# Pseudo-Jahn–Teller criterion for a stereoactive 6s² lone pair

**The statement.** At a centric site, two states separated by $\Delta$ are mixed by $FQ$ when the ion is displaced by $Q$ against a stiffness $K_0$. The ground-state energy is

$$E(Q)=\tfrac12K_0Q^2-\sqrt{\tfrac14\Delta^2+F^2Q^2}.\tag{1}$$

The centric site is unstable, and the 6s² lone pair becomes stereoactive, if

$$\frac{2F^2}{\Delta}>K_0,\qquad\text{with minima at}\qquad Q_0^2=\frac{F^2}{K_0^2}-\frac{\Delta^2}{4F^2}.\tag{2}$$

### 1. At "a centric site": the premises

Equations (1) and (2) hold under five premises.

1. A Pb ion sits in a rigid cage of cubic symmetry $O_h$. The length $Q$ is its displacement relative to the cage along a fourfold axis $z$. Electron coordinates are measured from the Pb nucleus, so that the cage is shifted by $-Q$.
2. The nuclei are classical and at rest. The energy is an eigenvalue of the electronic Hamiltonian, nuclear repulsion included, and "stable" refers to this static energy.
3. The Hamiltonian is spin-free and is cut after second order: $H(Q)=H_0+QV_1+\tfrac12Q^2V_2$.
4. Two real, orthonormal eigenstates of $H_0$ are kept and held fixed as $Q$ varies. The state $|g\rangle$ is the closed-shell 6s² singlet, of symmetry $A_{1g}$. The state $|u\rangle$ is the $z$ component of the 6s¹6p¹ singlet, of symmetry $T_{1u}$. Their energies are $-\Delta/2$ and $+\Delta/2$, so $\Delta>0$ is the full gap.
5. Both states have the same stiffness: $\langle g|V_2|g\rangle=\langle u|V_2|u\rangle=K_0>0$.

The labels 6s and 6p denote site orbitals of the corresponding symmetry, including any admixture of orbitals of the cage.

### 2. At "mixed by $FQ$": why the linear term is off the diagonal

Let $P$ invert the electron coordinates. The cage has a centre of inversion, so $P$ turns a cage shifted by $-Q$ into one shifted by $+Q$, and $PH(Q)P=H(-Q)$. Comparing powers of $Q$ gives

$$PV_1P=-V_1,\qquad PV_2P=V_2.$$

With $P|g\rangle=|g\rangle$ and $P|u\rangle=-|u\rangle$, each of the elements $\langle g|V_1|g\rangle$, $\langle u|V_1|u\rangle$ and $\langle g|V_2|u\rangle$ equals its own negative and vanishes. The remaining element is

$$F=\langle g|V_1|u\rangle,$$

an energy per length. The operator $V_1$ transforms like $z$, that is as $T_{1u}$, so it connects an $A_{1g}$ state to $T_{1u}$ states; this dictates the choice of $|u\rangle$. We take $F\neq0$ and fix the sign of $|u\rangle$ so that $F>0$. In the basis $(|g\rangle,|u\rangle)$,

$$H(Q)=\tfrac12K_0Q^2\,\mathbb 1+\begin{pmatrix}-\Delta/2&FQ\\FQ&\Delta/2\end{pmatrix}.\tag{3}$$

The first diagonal element shows what $K_0$ means: it is the stiffness of the site with the electrons frozen in $|g\rangle$.

### 3. At the square root: the diagonalisation

Write an eigenvalue of (3) as $\tfrac12K_0Q^2+x$. The secular equation is

$$\left(-\tfrac12\Delta-x\right)\left(\tfrac12\Delta-x\right)-F^2Q^2=0,$$

whence $x=\pm W$ with

$$W(Q)=\sqrt{\tfrac14\Delta^2+F^2Q^2}\;\ge\;\tfrac12\Delta.$$

The lower root is (1). The two branches are $2W\ge\Delta$ apart, so the lower one is smooth at every $Q$. It is also even in $Q$. The force at the centre therefore vanishes, and an instability has to be sought in the curvature.

### 4. At "unstable": where the factor 2 comes from

Since $W'=F^2Q/W$, differentiating (1) gives

$$E'=Q\left(K_0-\frac{F^2}{W}\right),\qquad E''=K_0-\frac{F^2}{W}+\frac{F^4Q^2}{W^3}=K_0-\frac{F^2\Delta^2}{4W^3}.\tag{4}$$

The last step uses $W^2-F^2Q^2=\Delta^2/4$. At the centre $W=\Delta/2$, so

$$E''(0)=K_0-\frac{2F^2}{\Delta}=K_0(1-\lambda),\qquad\lambda\equiv\frac{2F^2}{K_0\Delta}.\tag{5}$$

The curvature is negative for $\lambda>1$, which is the criterion in (2). The factor 2 arises because the mixing lowers the energy by $F^2Q^2/\Delta$ in second order, whereas the elastic energy is written with a factor $\tfrac12$.

For $\lambda\le1$ the bracket in $E'$ equals $K_0[1-\lambda\Delta/(2W)]$ and is positive at every $Q\ne0$. The energy then rises monotonically on both sides of the centre. Thus the local test (5) also settles the global question: a stable centre has no off-centre minimum beside it.

### 5. At $Q_0$: position, depth and stiffness of the wells

By (4), a stationary point with $Q\neq0$ requires

$$W(Q_0)=\frac{F^2}{K_0}=\frac{\lambda\Delta}{2}.$$

Because $W>\Delta/2$ away from the centre, this has a solution precisely when $\lambda>1$. Squaring gives $\tfrac14\Delta^2+F^2Q_0^2=F^4/K_0^2$, and so

$$Q_0^2=\frac{F^2}{K_0^2}-\frac{\Delta^2}{4F^2}=\frac{\Delta^2}{4F^2}\,(\lambda^2-1).\tag{6}$$

This completes (2). The displacement grows continuously from zero at $\lambda=1$ and stays below $F/K_0$. Inserting $W(Q_0)$ in (4) gives

$$E''(Q_0)=K_0\left(1-\lambda^{-2}\right)>0,$$

so both points $\pm Q_0$ are minima along the axis.

On the way from the centre to $Q_0$, the mixing gains $W(Q_0)-\Delta/2=\Delta(\lambda-1)/2$. The elastic term costs $\tfrac12K_0Q_0^2=\Delta(\lambda^2-1)/(4\lambda)$. Their difference is the well depth,

$$E_{\rm w}=E(0)-E(Q_0)=\frac{\Delta(\lambda-1)^2}{4\lambda}.\tag{7}$$

### 6. At $Q_0$ again: what a quartic expansion gives

The binomial series of the square root converges for $|Q|<\Delta/(2F)$ and yields

$$E=-\tfrac12\Delta+\tfrac12K_0(1-\lambda)Q^2+\frac{F^4}{\Delta^3}Q^4+O(Q^6).$$

Cut after the quartic term, it has its minima at $Q_4^2=K_0(\lambda-1)\Delta^3/(4F^4)$. Dividing by (6),

$$\frac{Q_4^2}{Q_0^2}=\frac{2}{\lambda(\lambda+1)}.\tag{8}$$

The quartic form thus underestimates the displacement for every $\lambda>1$, and the ratio tends to 1 at threshold. By (6), $Q_0$ lies inside the radius of convergence for $\lambda<\sqrt2$.

### 7. At "stereoactive": the state behind the energy

Define an angle $\theta$ by $\cos2\theta=\Delta/(2W)$ and $\sin2\theta=FQ/W$. The last matrix in (3) becomes

$$W\begin{pmatrix}-\cos2\theta&\sin2\theta\\\sin2\theta&\cos2\theta\end{pmatrix},$$

and the addition theorems show that its eigenvector for $-W$ is

$$|\psi\rangle=\cos\theta\,|g\rangle-\sin\theta\,|u\rangle.$$

We call the pair stereoactive if, at the energy minimum, it has a dipole moment about the Pb nucleus. The dipole operator $\mu_z$ is odd under $P$, so its diagonal elements vanish. With $d=\langle g|\mu_z|u\rangle$, taken to be nonzero,

$$\langle\psi|\mu_z|\psi\rangle=-d\sin2\theta=-\frac{dFQ}{W}.$$

This vanishes at the centre and at no other $Q$. In the model, a stereoactive pair and an off-centre ion are therefore the same condition.

At the minima $\cos2\theta=1/\lambda$. The weight $w$ of the excited state and the size of the dipole are then

$$w=\sin^2\theta=\tfrac12\left(1-\frac1\lambda\right),\qquad|\langle\mu_z\rangle|=|d|\sqrt{1-\lambda^{-2}}.\tag{9}$$

Since $w<\tfrac12$, the 6s² state keeps the larger weight at any coupling strength.

### 8. At "a stiffness $K_0$": what the fifth premise is needed for

Give $|u\rangle$ a different stiffness $K_1$. The same diagonalisation yields

$$E=\tfrac14(K_0+K_1)Q^2-\sqrt{\tfrac14\left[\Delta+\tfrac12(K_1-K_0)Q^2\right]^2+F^2Q^2}.$$

To second order the root is $\tfrac12\Delta+\tfrac14(K_1-K_0)Q^2+F^2Q^2/\Delta$. The terms in $K_1$ cancel, and $E''(0)$ is again (5). The criterion for a negative curvature is thus independent of the fifth premise, which enters the position and depth of the wells.

### 9. At "two states": the pair has two electrons

The constants $\Delta$ and $F$ belong to two-electron states. To relate them to orbitals, take two non-interacting electrons in orbitals $s$ and $p_z$ at energies $\mp\delta/2$. Let $fQ$ be the one-electron coupling, and keep the common elastic energy $\tfrac12K_0Q^2$.

The singlets have the spatial parts $ss$, $(sp_z+p_zs)/\sqrt2$ and $p_zp_z$. Either electron can be promoted, so neighbouring singlets are coupled by $2fQ/\sqrt2=\sqrt2fQ$. Without the elastic term the Hamiltonian is

$$\begin{pmatrix}-\delta&\sqrt2fQ&0\\\sqrt2fQ&0&\sqrt2fQ\\0&\sqrt2fQ&\delta\end{pmatrix}.$$

Dropping the third state gives (3), up to a constant, with $\Delta=\delta$ and $F=\sqrt2f$. Keeping it gives the secular equation $x(x^2-\delta^2-4f^2Q^2)=0$. Its lowest root has the form of (1) with $\Delta$ replaced by $2\delta$ and $F$ by $2f$. Both treatments lead to the same $\lambda$ and the same criterion,

$$\frac{4f^2}{\delta}>K_0.\tag{10}$$

By (6) and (7), however, the third state multiplies $Q_0$ by $\sqrt2$ and $E_{\rm w}$ by 2. The threshold survives the truncation to two states, while the position and depth of the wells depend on it.

### 10. At "displaced by $Q$": the direction

Allow a displacement $Q\mathbf n$ along any unit vector $\mathbf n$, and keep all three components $|u_i\rangle$ of the $T_{1u}$ state, with the common elastic energy $\tfrac12K_0Q^2$. Cubic symmetry makes the coupling of $|g\rangle$ to $|u_i\rangle$ equal to $FQn_i$. The combination $\sum_in_i|u_i\rangle$ then couples with strength $FQ$, and the two combinations orthogonal to it do not couple.

The lowest energy is again (1), whatever $\mathbf n$ is. The minima of this model fill a sphere of radius $Q_0$. Equation (2) fixes the length of the displacement, and the choice of the $z$ axis is a premise.

### 11. At "6s²": where relativity enters

In the orbital model of comment 9, take all three $p$ orbitals and represent relativity by two parameters, at fixed $f$ and $K_0$. The first lowers the $s$ level by $\eta>0$ relative to the degeneracy-weighted mean of the $p$ levels. The gap becomes $\delta=\delta_0+\eta$, where $\delta_0$ is the nonrelativistic gap. The second is a spin–orbit term $\xi\,\mathbf L\cdot\mathbf S$ in the $p$ shell, with angular momenta in units of $\hbar$ and $0\le\xi<\delta$.

From $\mathbf L\cdot\mathbf S=\tfrac12[j(j+1)-2-\tfrac34]$, the $p_{1/2}$ level lies $\delta-\xi$ above $s$, and the $p_{3/2}$ level lies $\delta+\xi/2$ above it. The displacement couples each $s$ electron to the $p_z$ orbital of the same spin. The squared Clebsch–Gordan coefficients of that orbital are $\tfrac13$ for $j=\tfrac12$ and $\tfrac23$ for $j=\tfrac32$. Second-order perturbation theory therefore lowers each electron by $f^2Q^2/\delta_{\rm eff}$, where

$$\frac1{\delta_{\rm eff}}=\frac{1}{3(\delta-\xi)}+\frac{2}{3(\delta+\xi/2)}=\frac{\delta-\xi/2}{(\delta-\xi)(\delta+\xi/2)}.$$

For two electrons the curvature at the centre is $K_0-4f^2/\delta_{\rm eff}$, and the criterion becomes

$$\frac{4f^2}{\delta_{\rm eff}}>K_0,\qquad\delta_{\rm eff}=\delta_0+\eta-\frac{\xi^2}{2\delta-\xi}.\tag{11}$$

The two parameters act in opposite senses. Lowering the $s$ level widens the effective gap and stiffens the centre, whereas spin–orbit splitting narrows the gap and softens it. The net effect favours the centric site when $\eta>\xi^2/(2\delta-\xi)$.

### 12. In numbers: a model Pb site in PbTiO₃

The compiled lattice constants of tetragonal PbTiO₃ at 300 K are $a$ = 3.904 Å and $c$ = 4.152 Å (listed by Wikipedia). As the centric reference we take an ideal cubic perovskite cell of the same volume, with edge $a_{\rm c}=(a^2c)^{1/3}$ = 3.985 Å. Its twelve oxygen sites around Pb lie at $(\pm b,\pm b,0)$ and permutations, with $b=a_{\rm c}/2$, all at the distance $\sqrt2\,b$ = 2.82 Å.

For the two-state model we assume $\Delta$ = 5 eV (with the shift $\eta$ included), $F$ = 4 eV/Å and $K_0$ = 5 eV/Å². The results below rest on these assumed parameters and are the model's, not the material's.

| Quantity | Formula | Value |
|---|---|---|
| Softening by mixing | $2F^2/\Delta$ | 6.40 eV/Å² |
| Coupling ratio | $\lambda$ | 1.28 |
| Curvature at the centre | $K_0(1-\lambda)$ | −1.40 eV/Å² |
| Displacement | $Q_0$, from (6) | 0.499 Å |
| Quartic estimate | $Q_4$, from (8) | 0.413 Å |
| Curvature in a well | $K_0(1-\lambda^{-2})$ | 1.95 eV/Å² |
| Well depth | $E_{\rm w}$, from (7) | 76.6 meV |
| Weight of 6s¹6p¹ | $w$, from (9) | 0.109 |

Since $\lambda>1$, the centric site is unstable. The well depth is the difference between a mixing gain of 700 meV and an elastic cost of 623 meV. At fixed $F$ and $K_0$, the centre regains stability when the gap reaches $2F^2/K_0$ = 6.40 eV, which takes a further lowering of the 6s level by 1.40 eV. With $\delta=\Delta$, $f=F/\sqrt2$ and an assumed $\xi$ = 1 eV, equation (11) gives $\delta_{\rm eff}$ = 4.89 eV and raises the coupling ratio $4f^2/(K_0\delta_{\rm eff})$ to 1.31.

The return to a stable centre as the gap widens is seen in the two-state energy (1), plotted relative to $E(0)$ at fixed $F$ = 4 eV/Å and $K_0$ = 5 eV/Å². The double well at $\Delta$ = 5 eV, with minima at $\pm Q_0$, becomes a single flat-bottomed well at the threshold of 6.40 eV and has a positive central curvature at 7.50 eV. The quartic form for $\Delta$ = 5 eV follows the full energy near the centre, but its wells are too shallow and lie at $\pm$0.413 Å instead of $\pm$0.499 Å.

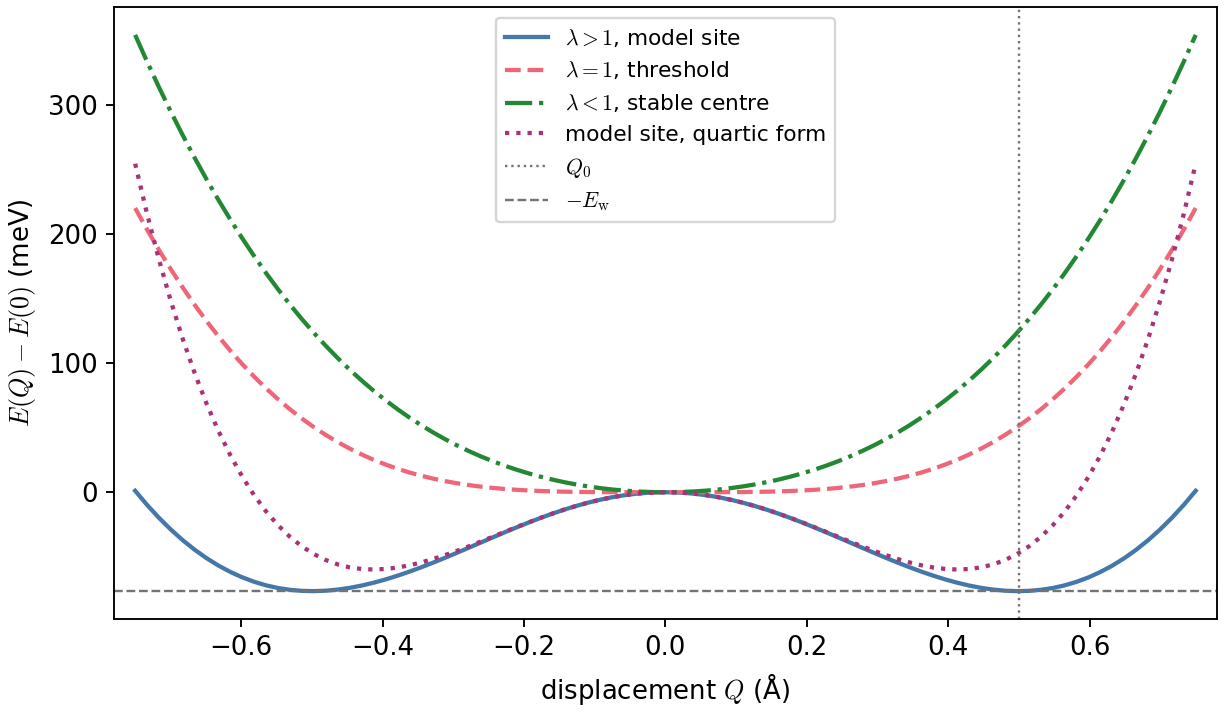

The two-state displacement $Q_0$ along $z$ splits the twelve equal Pb–O distances of the rigid cage into three sets of four. The oxygen sites ahead of the ion are at $\sqrt{b^2+(b-Q_0)^2}$ = 2.49 Å, those in the plane $z=0$ at $\sqrt{2b^2+Q_0^2}$ = 2.86 Å, and those behind it at $\sqrt{b^2+(b+Q_0)^2}$ = 3.19 Å. In this position the lone pair carries a dipole moment of magnitude 0.624 $|d|$.